# The clamped nucleus in the sum-rule bounds on $C_9$

## Premises and notation

I consider three like neutral atoms, each with $N$ electrons and a point nucleus of charge $N$ and mass $M$. I use atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$, where $m_e$ is the electron mass and not a reduced mass, so $C_9$ is in units of $E_h a_0^9$. Each atom has a nonrelativistic, spin-free Hamiltonian with a local potential and is in an orbitally nondegenerate $S$ ground state. The three centres of mass are held at fixed points, overlap is left out, and the atoms interact through the instantaneous dipole–dipole coupling.

Under these premises third-order perturbation theory gives the Axilrod–Teller–Muto energy

$$E^{(3)}=C_9\,\frac{1+3\cos\theta_1\cos\theta_2\cos\theta_3}{R_{12}^3R_{23}^3R_{31}^3},$$

where the $R_{ij}$ are the sides and the $\theta_i$ the interior angles of the triangle. This coefficient and the pair coefficient $C_6$ are the Casimir–Polder integrals

$$C_9=\frac{3}{\pi}\int_0^\infty\alpha(i\omega)^3\,d\omega,\qquad C_6=\frac{3}{\pi}\int_0^\infty\alpha(i\omega)^2\,d\omega. \tag{1}$$

With excitation energies $\omega_n$ and atomic dipole operator $\mathbf D$, I define

$$f_n=2\omega_n|\langle n|D_z|0\rangle|^2,\qquad \alpha(i\omega)=\sum_n\frac{f_n}{\omega_n^2+\omega^2},\qquad S(k)=\sum_n f_n\omega_n^k .$$

The sums include the continuum, and the static polarizability is $\alpha=S(-2)$. Since the atom is in its ground state, every $\omega_n$ is positive and every $f_n\ge 0$.

The assumption I examine is that the nucleus is clamped, which means that $\eta=1/M$ is set to zero. When I drop it, the nucleus moves about the fixed centre of mass of its own atom, and all the other premises stay.

## Where the assumption enters

To locate the assumption I derive the bounds with $S(0)$ left open. The weights $c_n=f_n/(\alpha\omega_n^2)$ are nonnegative and add up to one. With $x_n=\omega_n^{-2}$ and $y_n=\omega_n^2$, the polarizability is an average in two ways:

$$\frac{\alpha(i\omega)}{\alpha}=\sum_n c_n\,\frac{1}{1+\omega^2x_n}=\sum_n c_n\,\frac{y_n}{y_n+\omega^2}.$$

The first summand is convex in $x_n$, whose mean is $S(-4)/\alpha$. The second is concave in $y_n$, whose mean is $S(0)/\alpha$. Jensen's inequality applied to each form gives

$$\frac{\alpha}{1+\omega^2S(-4)/\alpha}\;\le\;\alpha(i\omega)\;\le\;\frac{\alpha}{1+\omega^2\alpha/S(0)}. \tag{2}$$

All three members are positive, so I may cube them and integrate. The substitution $\omega=\Omega\tan\vartheta$ gives

$$\frac3\pi\int_0^\infty\frac{d\omega}{(1+\omega^2/\Omega^2)^3}=\frac{3\Omega}{\pi}\int_0^{\pi/2}\cos^4\vartheta\,d\vartheta=\frac{9}{16}\,\Omega ,$$

and (1) and (2) combine into

$$L\equiv\frac{9}{16}\,\alpha^3\sqrt{\frac{S(-2)}{S(-4)}}\;\le\;C_9\;\le\;\frac{9}{16}\,S(0)^{1/2}\alpha^{5/2}\equiv U. \tag{3}$$

Both inequalities are strict unless all the oscillator strength sits at one frequency. Because $0<\alpha(i\omega)<\alpha$ for $\omega>0$, replacing one factor in the first integral of (1) by $\alpha$ also gives

$$C_9<\alpha\,C_6. \tag{4}$$

The nuclear mass has not appeared so far, so (3) and (4) hold for any $M$, provided that all the quantities in them belong to the atom with that mass. Clamping enters at two later steps. The first is the substitution $S(0)=N$, which turns the upper bound into $\tfrac{9}{16}N^{1/2}\alpha^{5/2}$. The second is the evaluation of $\alpha$ and $S(-4)$ from a clamped Hamiltonian. I treat the first step for general $N$ and the second for hydrogen.

## The sum rule with a moving nucleus

Let $\mathbf r_i$ be the position of electron $i$ relative to the nucleus and $\mathbf p_i$ its conjugate momentum, and let $\mathbf P$ be the momentum conjugate to the centre of mass. By the chain rule, the laboratory momentum of electron $i$ is $\mathbf p_i+\mathbf P/(M+N)$ and that of the nucleus is $M\mathbf P/(M+N)-\sum_i\mathbf p_i$. In the total kinetic energy the cross terms between $\mathbf P$ and the $\mathbf p_i$ cancel. After removing the centre-of-mass term $P^2/[2(M+N)]$, I am left with the internal Hamiltonian

$$H=\frac12\sum_{i,j}G_{ij}\,\mathbf p_i\cdot\mathbf p_j+V,\qquad G_{ij}=\delta_{ij}+\eta. \tag{5}$$

The dipole moment of a neutral atom is independent of the origin. Taking the origin at the nucleus gives $\mathbf D=-\sum_i\mathbf r_i$, which contains neither $M$ nor the centre-of-mass coordinate. The dipole–dipole coupling therefore keeps its form, and (1) applies with the eigenstates of (5).

Completeness of these states turns $S(0)$ into the ground-state expectation value of a double commutator. The potential commutes with $D_z$, so $[H,D_z]=i\sum_{i,j}G_{ij}\,p_{jz}$, where the prefactor is the imaginary unit. A second commutation removes the momentum:

$$S(0)=\langle0|[D_z,[H,D_z]]|0\rangle=\sum_{i,j}G_{ij}=N+\eta N^2. \tag{6}$$

This is the Thomas–Reiche–Kuhn sum with the squared charge of the nucleus, divided by its mass, added to the contributions of the electrons. The upper bound becomes

$$C_9\le\frac{9}{16}\,N^{1/2}\alpha^{5/2}\,(1+\eta N)^{1/2}=\frac{9}{16}\,N^{1/2}\alpha^{5/2}\left[1+\frac{\eta N}{2}+O(\eta^2)\right]. \tag{7}$$

At given $\alpha$, the first correction is thus a relative increase of $N/(2M)$. The lower bound keeps the form it has in (3).

To see whether the extra factor is needed, I take a model atom with one electron bound by $V=\kappa r^2/2$. Its kinetic energy is $(1+\eta)p^2/2$, so it has a single dipole transition, at $\omega_0=\sqrt{\kappa(1+\eta)}$. By (6) this transition has strength $1+\eta$, and hence $\alpha=1/\kappa$. Both inequalities in (3) are then equalities, and

$$C_9=\frac{9}{16}\,\alpha^{5/2}(1+\eta)^{1/2}.$$

For every finite $M$ this exceeds $\tfrac{9}{16}\alpha^{5/2}$. The upper bound written with $S(0)=N$ is therefore false for this model, even when the correct finite-mass $\alpha$ is inserted, while (7) is attained.

## Hydrogen: the sums at finite mass

For hydrogen I write $\lambda=1+\eta$, the inverse of the reduced mass, so that

$$H=-\frac{\lambda}{2}\nabla^2-\frac1r,\qquad \psi_0\propto e^{-r/\lambda},\qquad E_0=-\frac{1}{2\lambda}.$$

The radial moments of the ground state are $\langle r^k\rangle=\lambda^k(k+2)!/2^{k+1}$. I obtain the sums by the Dalgarno–Lewis method. For a radial function $g(r)$, differentiation gives

$$(H-E_0)\,g\,z\psi_0=\left[-\frac{\lambda}{2}\left(g''+\frac{4g'}{r}\right)+g'+\frac{g}{r}\right]z\psi_0. \tag{8}$$

I need a function $g_1$ for which the bracket equals $1$, and a function $g_2$ for which it equals $g_1$. Inserting polynomials and matching powers of $r$, I find

$$g_1=\lambda+\frac r2,\qquad g_2=\frac{22\lambda^2+11\lambda r+2r^2}{12}.$$

Then $g_1z\psi_0$ and $g_2z\psi_0$ are the results of applying $(H-E_0)^{-1}$ once and twice to $z\psi_0$. The sums $S(-2)$ and $S(-4)$ contain one and three energy denominators respectively, and the angular average replaces $z^2$ by $r^2/3$. This gives

$$\alpha=\frac23\langle r^2g_1\rangle=\frac92\,\lambda^3,\qquad S(-4)=\frac23\langle r^2g_1g_2\rangle=\frac{319}{12}\,\lambda^5. \tag{9}$$

Setting $g=1$ in (8) gives $S(0)=\tfrac23\langle r\rangle=\lambda$, in agreement with (6) for $N=1$. A single transition frequency would require $S(0)S(-4)=\alpha^2$. Here $S(0)S(-4)>\alpha^2$, so the bounds are strict.

I mark clamped values, for which $\lambda=1$, with a subscript $\infty$. With $S_\infty(0)=1$, $\alpha_\infty=9/2$ and $S_\infty(-4)=319/12$, the bracket (3) is

21.09 $<C_{9,\infty}<$ 24.16.

## The first correction

The lower bound is proportional to $\alpha^{7/2}S(-4)^{-1/2}$, and the upper bound to $S(0)^{1/2}\alpha^{5/2}$. By (9), the exponent of $\lambda$ is $\tfrac{21}{2}-\tfrac52=8$ in the first and $\tfrac12+\tfrac{15}{2}=8$ in the second. Hence

$$L=\lambda^8L_\infty,\qquad U=\lambda^8U_\infty. \tag{10}$$

To find how $C_9$ itself moves between these bounds, I substitute $\mathbf r=\lambda\boldsymbol\rho$ in the Hamiltonian:

$$H=\frac1\lambda\left(-\frac12\nabla_\rho^2-\frac1\rho\right).$$

Every excitation energy is divided by $\lambda$ and every dipole matrix element is multiplied by $\lambda$, so every oscillator strength is multiplied by $\lambda$. It follows that $S(k)=\lambda^{1-k}S_\infty(k)$, which reproduces the powers in (9), and that

$$\alpha(i\omega)=\lambda^3\,\alpha_\infty(i\lambda\omega).$$

Changing the integration variable in (1) to $\lambda\omega$ removes one power of $\lambda$, so that $C_6=\lambda^5C_{6,\infty}$ and

$$C_9=\lambda^8C_{9,\infty}=C_{9,\infty}\left[1+8\eta+28\eta^2+O(\eta^3)\right]. \tag{11}$$

The first correction for hydrogen is a relative increase of $8/M$, common to $C_9$ and to both of its bounds. In the upper bound, the change in the sum rule supplies $\eta/2$, or one sixteenth of this increase, and the larger polarizability supplies the remaining $15\eta/2$. Both sides of (4) scale as $\lambda^8$, so the ratio $C_9/(\alpha C_6)$ is independent of the nuclear mass.

## Size of the correction for a proton

I take the nucleus to be a proton, with $M$ = 1836.15 and $\eta$ = 5.446 × 10⁻⁴. Equations (6), (9) and (10) give the following values in atomic units.

| Quantity | Factor | Clamped nucleus | Proton | Increase (%) |
|---|---|---|---|---|
| $S(0)$ | $\lambda$ | 1 | 1.00054 | 0.0545 |
| $\alpha$ | $\lambda^3$ | 4.5000 | 4.5074 | 0.163 |
| $S(-4)$ | $\lambda^5$ | 26.583 | 26.656 | 0.273 |
| $L$ | $\lambda^8$ | 21.089 | 21.181 | 0.437 |
| $U$ | $\lambda^8$ | 24.163 | 24.269 | 0.437 |

The first-order term $8\eta$ is 0.4357 %, and the full change $\lambda^8-1$ is 0.4365 %. All higher orders together thus amount to 0.19 % of the first correction.

By (11), the absolute change of $C_9$ is $(\lambda^8-1)C_{9,\infty}$. The clamped bracket therefore bounds the correction as well:

0.0921 $<C_9-C_{9,\infty}<$ 0.105.

The clamped bracket has a width of 3.07, and the shift of its upper end is 3.4 % of that width. If I inserted the finite-mass $\alpha$ but kept $S(0)=1$, I would obtain 24.262 in place of 24.269 for the upper end. The difference, 0.0066, is the effect of the extra factor in (7).

## Does the clamped bracket still contain $C_9$?

The clamped lower bound remains valid, since $C_9>\lambda^8L_\infty>L_\infty$. For the upper end, (3) leaves open whether $C_9$ lies between $U_\infty$ and $\lambda^8U_\infty$. To decide this I need a sharper upper bound on $C_{9,\infty}$, and I build one from the same three sums and the lowest excitation energy.

The clamped levels are $-1/(2n^2)$, so every excitation energy is at least $3/8$ and every $x_n$ is at most $x_a=64/9$. I write $\alpha_\infty(i\omega)=\sum_nf_n\,h(x_n)$ with $h(x)=x/(1+\omega^2x)$. Let $q(x)$ be the quadratic that matches $h$ in value at $x_a$, and in value and slope at a second point $x_b>0$. Subtraction gives

$$h(x)-q(x)=\frac{\omega^4\,(x-x_a)(x-x_b)^2}{(1+\omega^2x)(1+\omega^2x_a)(1+\omega^2x_b)^2},$$

which is nonpositive for $0\le x\le x_a$. Therefore $\alpha_\infty(i\omega)\le\sum_nf_n\,q(x_n)$.

Since $q$ is quadratic, this last sum is fixed by the three moments $\sum_n f_n=1$, $\sum_n f_nx_n=\alpha_\infty$ and $\sum_n f_nx_n^2=S_\infty(-4)$. Two strengths $F_a$ and $F_b$, placed at $x_a$ and $x_b$, reproduce these moments if

$$x_b=\frac{x_a\alpha_\infty-S_\infty(-4)}{x_a-\alpha_\infty},\qquad F_a=\frac{\alpha_\infty-x_b}{x_a-x_b},\qquad F_b=1-F_a .$$

The values are $x_b$ = 2.074, $F_a$ = 0.4816 and $F_b$ = 0.5184. Because $q$ equals $h$ at both points, I obtain

$$\alpha_\infty(i\omega)\le\frac{A}{1+\omega^2/u^2}+\frac{B}{1+\omega^2/v^2},$$

with $A=F_ax_a$, $B=F_bx_b$, $u=x_a^{-1/2}$ and $v=x_b^{-1/2}$. Cubing and integrating term by term in (1) gives

$$C_{9,\infty}\le W_\infty=\frac{9}{16}\left(A^3u+B^3v\right)+\frac94\,\frac{AB\,uv\,\left[A(2u+v)+B(u+2v)\right]}{(u+v)^2}. \tag{12}$$

This evaluates to $W_\infty$ = 21.87. Applying (11) with the proton mass, I find

21.18 $<C_9\le$ 21.96,

and the upper end lies below $U_\infty$ = 24.16.

The same inequalities show how this conclusion depends on the mass, if I treat $M$ as a free parameter of the one-electron Coulomb atom. The clamped upper bound is sure to hold when $\lambda^8W_\infty<U_\infty$, that is, for $M$ above 79.7 electron masses. It is sure to fail when $\lambda^8L_\infty>U_\infty$, that is, for $M$ below 58.3 electron masses. The proton lies in the first range, so its motion raises $C_9$ by 0.437 % and leaves it inside the bracket obtained with a clamped nucleus.

To show this test of the clamped upper bound, I plot $\lambda^8L_\infty$, $\lambda^8W_\infty$ and $\lambda^8U_\infty$ against $M$ for the one-electron Coulomb atom, together with the constant $U_\infty$. The coefficient $C_9$ lies in the strip between $\lambda^8L_\infty$ and $\lambda^8W_\infty$, which is wholly above $U_\infty$ for $M$ below 58.3 and wholly beneath it for $M$ above 79.7; between these masses the bounds do not decide. At the proton mass all three bounds are only 0.437 % above their clamped values.

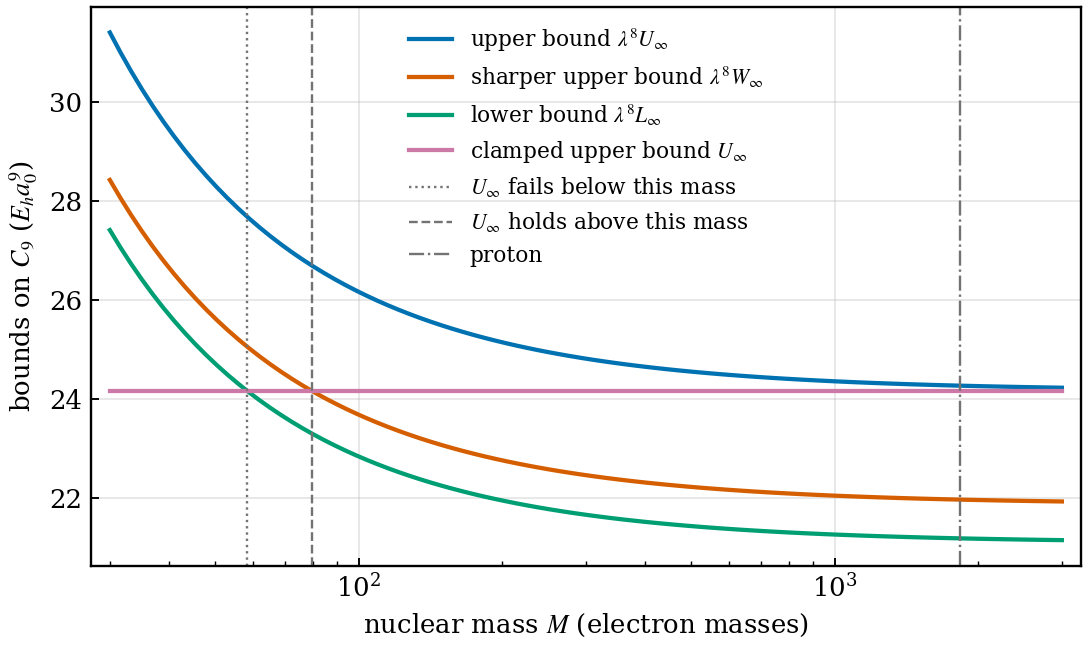

